# Core-level spectrum of an adsorbate whose valence level is pulled below the Fermi level

**Question.** A core electron is removed from an adatom on a metal. The core hole lowers the adatom's valence level from $\epsilon_a>0$ to $\epsilon_a-U<0$. Find (a) the charge that screens the hole, (b) the spectrum at threshold, (c) its centroid, and (d) its form for weak coupling to the metal. Evaluate the results for a model of Na on Al(111).

## Premises and conventions

1. Energies are counted from the Fermi level, and the temperature is zero.
2. There are $N$ equivalent channels (spin and orbital degeneracy) without interaction between electrons of the valence level. In each channel the one-electron Hamiltonian is
$$h=\epsilon_a|a\rangle\langle a|+\sum_k k\Delta\,|k\rangle\langle k|+V\sum_k\big(|a\rangle\langle k|+|k\rangle\langle a|\big),\qquad h'=h-U|a\rangle\langle a| ,$$
without and with the core hole. Primes mark quantities with the hole.
3. The band is wide: $k$ runs over all integers, sums are taken symmetrically, and $\Delta\to0$ at fixed half width $D=\pi V^2/\Delta$.
4. The photoelectron leaves suddenly, and the core hole has infinite lifetime. With $|F\rangle$ the initial valence ground state and $|f\rangle$ the eigenstates with the hole, the spectrum is
$$A(E)=\sum_f|\langle f|F\rangle|^2\,\delta\big(E-E'_f+E'_0\big).$$
Here $E\ge0$ is the energy left in the valence electrons above their lowest state with the hole. The photoelectron's kinetic energy is lower by $E$ than at threshold.

## (a) Screening charge and level shift

Eliminating the band amplitudes from $h|\psi\rangle=\epsilon|\psi\rangle$ gives
$$\epsilon-\epsilon_a=\sum_k\frac{V^2}{\epsilon-k\Delta}=D\cot\frac{\pi\epsilon}{\Delta}. \tag{1}$$
Normalisation gives the weight of $|a\rangle$ in this eigenstate. With $\sum_k(\epsilon-k\Delta)^{-2}=(\pi/\Delta)^2(1+\cot^2(\pi\epsilon/\Delta))$ and (1),
$$|\langle a|\psi\rangle|^2=\Big[1+\frac{\pi D}{\Delta}\Big(1+\frac{(\epsilon-\epsilon_a)^2}{D^2}\Big)\Big]^{-1}\to\frac{\Delta}{\pi}\,\frac{D}{(\epsilon-\epsilon_a)^2+D^2}.$$
Since the states have density $1/\Delta$, integration up to the Fermi level gives the occupation per channel,
$$n(\epsilon_a)=\frac12-\frac1\pi\arctan\frac{\epsilon_a}{D}. \tag{2}$$
The core hole therefore adds, per channel,
$$\boxed{\delta n=\frac1\pi\Big[\arctan\frac{\epsilon_a}{D}-\arctan\frac{\epsilon_a-U}{D}\Big]},\qquad 0<\delta n<1. \tag{3}$$

Equation (1) also fixes the level positions. Near $\epsilon=0$ its solutions are $\epsilon_j=\Delta\,[\,j+\tfrac12+\tfrac1\pi\arctan(\epsilon_a/D)]$. Replacing $\epsilon_a$ by $\epsilon_a-U$ gives
$$\epsilon'_j=\epsilon_j-\delta n\,\Delta. \tag{4}$$
The fractional level shift at the Fermi level equals the screening charge.

## (b) Threshold law

**Overlaps.** Taking $h'-h=-U|a\rangle\langle a|$ between eigenstates $|j\rangle$ of $h$ and $|k'\rangle$ of $h'$ gives
$$\langle j|k'\rangle=\frac{-U\langle j|a\rangle\langle a|k'\rangle}{\epsilon'_k-\epsilon_j}.$$
The overlap of two Slater determinants is thus a Cauchy determinant times factors belonging to single orbitals, with
$$\det\frac1{x_k-y_j}=\frac{\prod_{k<l}(x_k-x_l)(y_l-y_k)}{\prod_{k,j}(x_k-y_j)}. \tag{5}$$

**Threshold premise.** $E$ is taken so small that the shift in (4) and the weights $|\langle a|k'\rangle|^2$ may be replaced by their values at the Fermi level. All levels then form two ladders displaced by $d\equiv\delta n$. Let $j=0$ be the highest filled level in both.

**One electron–hole pair.** Move an electron from final level $-q$ ($q\ge0$) to level $p\ge1$. This costs $(p+q)\Delta$. By (5), the magnitude of the overlap relative to that of the final ground state is
$$A_{pq}=\prod_{k\le0,\,k\ne-q}\frac{p-k}{|q+k|}\;\prod_{j\le0}\frac{|q+d+j|}{p-d-j}.$$
Cutting both products at $-M$ turns them into gamma functions. The powers $M^{d}$ and $M^{-d}$ cancel as $M\to\infty$, which leaves
$$A_{pq}=\frac{1}{p+q}\;\frac{d(d+1)\cdots(d+q)}{q!}\;\frac{(1-d)(2-d)\cdots(p-1-d)}{(p-1)!}. \tag{6}$$
An empty product is 1, so $A_{10}=d$.

**Several pairs.** For $r$ pairs, (5) gives the single-orbital factors of (6) multiplied by
$$\frac{\prod_{i<l}|p_i-p_l||q_i-q_l|}{\prod_{i,l}(p_i+q_l)}=\Big|\det\frac{1}{p_i+q_l}\Big| .$$
The relative overlap is therefore $|\det A_{p_iq_l}|$.

**Sum over states of equal energy.** Let $w_m$ be the total weight at $E=m\Delta$.

- By the hook-content formula, the Schur function of a hook with arm $q$ and leg $p-1$, taken at $n$ variables equal to 1, is $(-1)^{p-1}A_{pq}$ with $d$ replaced by $n$.
- By Giambelli's formula, $\det A_{p_iq_l}$ is then, up to sign, the Schur function $s_\lambda(1^n)$ of the partition with arms $q_i$ and legs $p_i-1$. Its size is $\sum_i(p_i+q_i)=m$, and each partition of $m$ occurs once.
- Cauchy's identity for Schur functions gives $\sum_\lambda z^{|\lambda|}s_\lambda(1^n)^2=(1-z)^{-n^2}$ for every positive integer $n$.

At each order in $z$ both sides are polynomials in $n$. Agreement at all positive integers makes them identical, so $n$ may be replaced by $d$:
$$\sum_m\frac{w_m}{w_0}z^m=(1-z)^{-\delta n^2}. \tag{7}$$

**All channels.** The channels are independent and their energies add, so their generating functions multiply. With $\alpha=N\,\delta n^2$,
$$\frac{w_m}{w_0}=\frac{\Gamma(m+\alpha)}{\Gamma(\alpha)\,m!}\;\to\;\frac{m^{\alpha-1}}{\Gamma(\alpha)}\qquad(m\to\infty). \tag{8}$$
As $\Delta\to0$ at fixed $E=m\Delta$, $m$ grows without bound, and
$$\boxed{A(E)\propto E^{\,N\delta n^2-1}}. \tag{9}$$
The threshold diverges for $N\delta n^2<1$ and vanishes for $N\delta n^2>1$.

## (c) Centroid

Completeness of the final states gives $\bar E=\langle F|H'|F\rangle-E'_0$, where $H'$ is the many-electron Hamiltonian with the hole. Two relations are needed:

- $\langle F|H'|F\rangle=E_0-NU\,n(\epsilon_a)$, because $H'$ differs from the initial Hamiltonian by $-U$ times the occupation of $|a\rangle$;
- $E'_0-E_0=-N\int_{\epsilon_a-U}^{\epsilon_a}n(\epsilon)\,d\epsilon$, by the Hellmann–Feynman theorem.

Inserting (2) and integrating,
$$\bar E=N(U-\epsilon_a)\,\delta n+\frac{ND}{2\pi}\ln\frac{D^2+\epsilon_a^2}{D^2+(U-\epsilon_a)^2}. \tag{10}$$

## (d) Weak coupling

Let $D\ll\epsilon_a$ and $D\ll U-\epsilon_a$. By (2) the initial level is then empty to leading order.

**Position.** At $D=0$, $|F\rangle$ is itself an eigenstate with the hole. The lowest state with the hole has the level filled in every channel. The unscreened state lies above it by
$$E_u=N(U-\epsilon_a), \tag{11}$$
which is also the limit of (10), since $\delta n\to1$.

**Width.** For small $D$, a band electron at energy $\epsilon_a-U$ can fill the level. That band state is occupied because $\epsilon_a-U<0$. Fermi's golden rule gives the rate
$$\frac{2\pi}{\hbar}\,\frac{V^2}{\Delta}=\frac{2D}{\hbar}$$
per channel. The survival probability of the unscreened state is $e^{-2NDt/\hbar}$, and its amplitude decays as $e^{-NDt/\hbar}$. The Fourier transform is
$$\boxed{A(E)\simeq\frac1\pi\,\frac{ND}{(E-E_u)^2+(ND)^2}}. \tag{12}$$
This peak has half width $ND$ at half maximum and integrates to one, so to leading order it carries the whole weight. In the same limit the threshold exponent in (9) tends to $N-1$. For $N\ge2$ it is therefore positive at sufficiently weak coupling, and the intensity vanishes at threshold. For $N=1$ it is negative at every $D>0$, because $\delta n<1$ by (3), and the threshold diverges.

## Numerical illustration: a model of Na on Al(111)

The adatom is modelled by one valence orbital with two spin channels, $N=2$. The assumed parameters are $\epsilon_a=$ 1.0 eV, $U=$ 3.0 eV and $D=$ 1.5 eV. A second case keeps $\epsilon_a$ and $U$ but assumes a weak coupling, $D=$ 0.05 eV.

| Quantity | Equation | Broad resonance | Weak coupling |
|---|---|---|---|
| $\delta n$ per channel | (3) | 0.482 | 0.976 |
| $N\delta n^2-1$ | (9) | −0.535 | 0.906 |
| $\bar E$ (eV) | (10) | 1.62 | 3.88 |

**Broad resonance.** The two channels together gain 0.965 electrons. The exponent is negative, so the spectrum diverges at the screened threshold. Within the range of (9), halving $E$ raises the intensity by a factor of 1.45.

**Weak coupling.** The exponent is positive, so the intensity vanishes at threshold. The weight lies in the unscreened peak, which (11) places 4.00 eV above threshold and (12) gives a half width of 0.100 eV. The centroid from (10) agrees with this peak position to within 5 percent.

The threshold exponent $N\delta n^2-1$ is plotted against the half width $D$ for one and two channels, with $\epsilon_a=$ 1.0 eV and $U=$ 3.0 eV held fixed. For $N=2$ it falls through zero between the two cases of the table as $D$ grows, so the threshold changes from vanishing to divergent. For $N=1$ it stays negative and approaches zero only towards weak coupling.

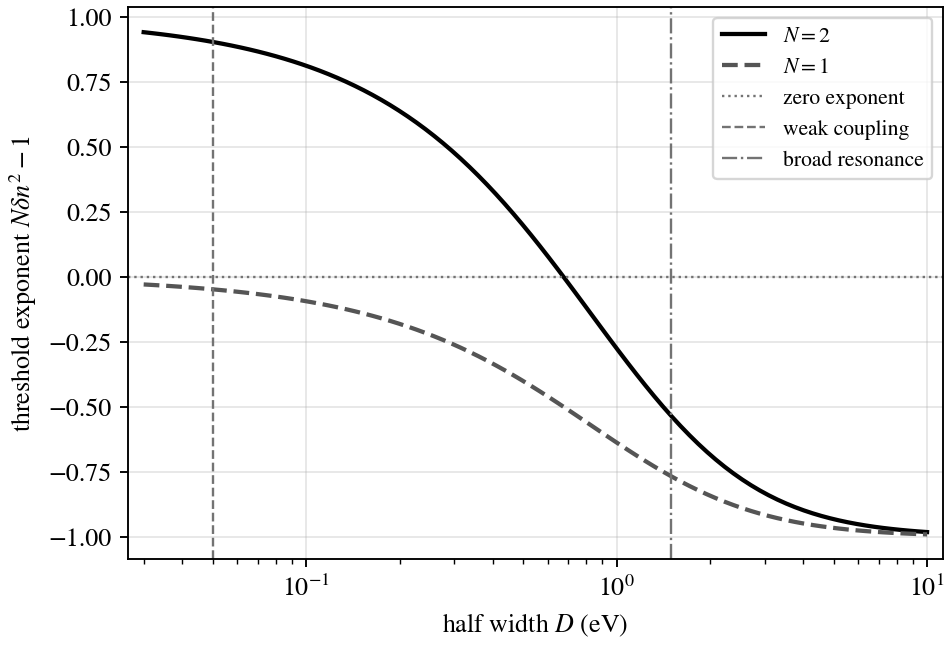

These values belong to the model with its assumed parameters.